## Appendix: Edge-peak growth in a dual-peak cavity

### Problem

During thermal imprint, a polycarbonate film of thickness $h$ = 1 µm enters a cavity of width $W$ = 100 µm. The film is modelled as an incompressible Newtonian liquid with assumed surface tension $\gamma$ = 0.03 N/m and assumed viscosity $\eta$ = 100 Pa s. The numerical results are therefore those of the model.

From time $t=0$, liquid enters at each of the two walls at the constant rate $q$ = 0.001 µm²/s, a volume per time and per unit length of wall. The surface is initially flat and meets each wall with zero slope. Find

1. the height $u$ of the edge peak above the initial surface at $t$ = 100 s;
2. the time scale on which the two peaks interact, and the change in peak height that the interaction causes at four times this scale.

**Premises.** The flow is two-dimensional and slow, with no slip at the substrate and no shear stress at the free surface. Slopes are small, $u\ll h$, and lateral lengths are large compared with $h$. Capillarity is the sole driving force inside the cavity.

### Solution

**Film equation.** Let $x$ be the distance from the left wall and $z$ the height above the substrate. The pressure is $p=p_0-\gamma u_{xx}$, where subscripts $x$ and $t$ denote derivatives. The velocity that satisfies the two surface conditions is $v=-(p_x/\eta)(hz-z^2/2)$. Integration over the thickness gives the flux

$$J=-\frac{h^3}{3\eta}\,p_x=B\,u_{xxx},\qquad B=\frac{\gamma h^3}{3\eta}.$$

Volume conservation, $u_t+J_x=0$, then yields

$$u_t=-B\,u_{xxxx},\qquad u_x(0,t)=0,\qquad B\,u_{xxx}(0,t)=q.$$

**One wall.** Take first a film that extends to $x\to\infty$, where $u$ and its derivatives vanish. Define $U(k,t)=\int_0^\infty u\cos(kx)\,dx$. Four integrations by parts with the wall conditions give

$$U_t=q-Bk^4U,\qquad U=q\,\frac{1-e^{-Bk^4t}}{Bk^4}.$$

The inverse transform is

$$u(x,t)=\frac{2}{\pi}\int_0^\infty U(k,t)\cos(kx)\,dk .$$

Since $U\ge 0$ and $\cos(kx)\le 1$, the maximum lies at the wall. Its growth rate is

$$u_t(0,t)=\frac{2q}{\pi}\int_0^\infty e^{-Bk^4t}\,dk=\frac{q\,\Gamma(1/4)}{2\pi\,(Bt)^{1/4}} .$$

Integration from $0$ to $t$ gives the peak height

$$\boxed{u(0,t)=\frac{2\,\Gamma(1/4)}{3\pi}\;q\,t^{3/4}B^{-1/4}}$$

The numerical prefactor is 0.769. The units are (m²/s)(s$^{3/4}$)(m⁴/s)$^{-1/4}$ = m.

**Two walls.** At $x=W$ the slope is again zero, and the inflow points towards negative $x$, so $B\,u_{xxx}(W,t)=-q$. The profile is symmetric about the middle of the cavity, which leaves the cosine modes with $k_n=2\pi n/W$. Projection onto these modes gives

$$u(0,t)=\frac{2qt}{W}+\frac{4q}{W}\sum_{n=1}^{\infty}\frac{1-e^{-Bk_n^4t}}{Bk_n^4}.$$

The slowest mode, $n=1$, relaxes in the time

$$\tau=\frac{1}{Bk_1^4}=\frac{W^4}{16\pi^4B}.$$

For $t\ll\tau$ many modes contribute, the sum passes into the one-wall integral, and the peaks grow independently. For $t\gg\tau$ the exponentials vanish and

$$u(0,t)\to\frac{2qt}{W}+\frac{\zeta(4)}{4\pi^4}\,\frac{qW^3}{B},\qquad \zeta(4)=\sum_{n=1}^\infty n^{-4},$$

so the law $t^{3/4}$ gives way to linear growth. The interaction time thus scales as $W^4/B$, divided by $16\pi^4$ = 1559.

### Numerical results

**Mobility coefficient.**

$B$ = (0.03 N/m)(1 µm)³ / (3 × 100 Pa s) = 100 µm⁴/s.

**Part 1.** The one-wall formula gives

$u$ = 0.769 × (0.001 µm²/s)(100 s)$^{3/4}$(100 µm⁴/s)$^{-1/4}$ = **7.69 nm**.

The two-wall series gives 7.68 nm. The lateral scale of the peak is $(Bt)^{1/4}$ = 10 µm. The ratios $u/h$ = 0.0077 and $h/(Bt)^{1/4}$ = 0.10 are consistent with the premises.

**Part 2.** The interaction time scale is

$\tau$ = (100 µm)⁴ / (1559 × 100 µm⁴/s) = **642 s**.

The time in part 1 is 0.156$\,\tau$. At $t=4\tau$ = 2570 s, the heights are:

| Model | Peak height at $4\tau$ |
|---|---|
| One wall | 87.7 nm |
| Two walls | 78.6 nm |

The second wall lowers the peak by **10.4 %** at this time.

When does a peak begin to feel the opposite wall? The peak height is plotted against time for one wall and for two, together with the linear law for $t\gg\tau$, at fixed $W$ = 100 µm, $q$ = 0.001 µm²/s and $B$ = 100 µm⁴/s. The one-wall and two-wall curves nearly coincide up to about $\tau$; after that the two-wall curve drops below the other and merges with the straight line.

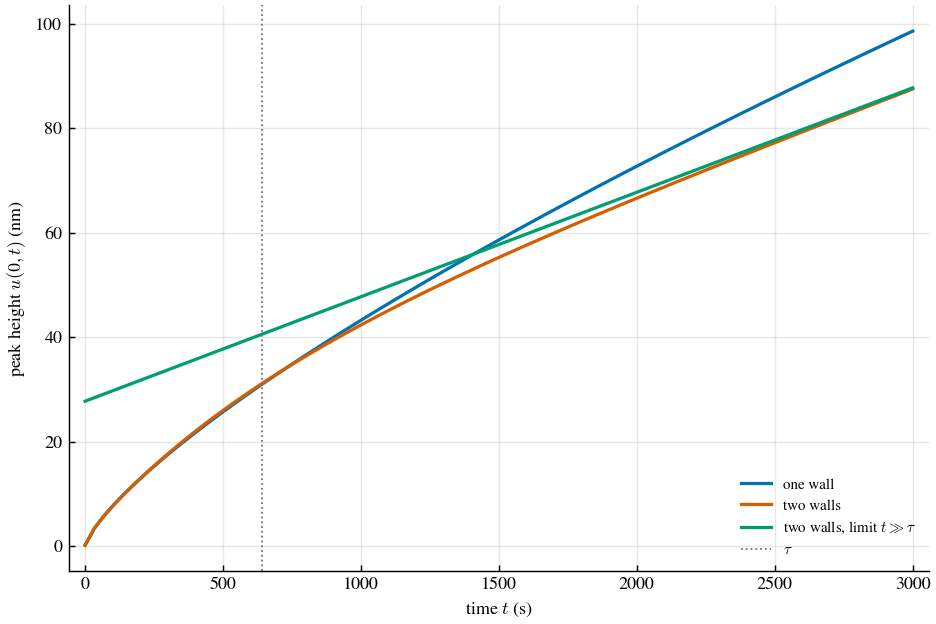

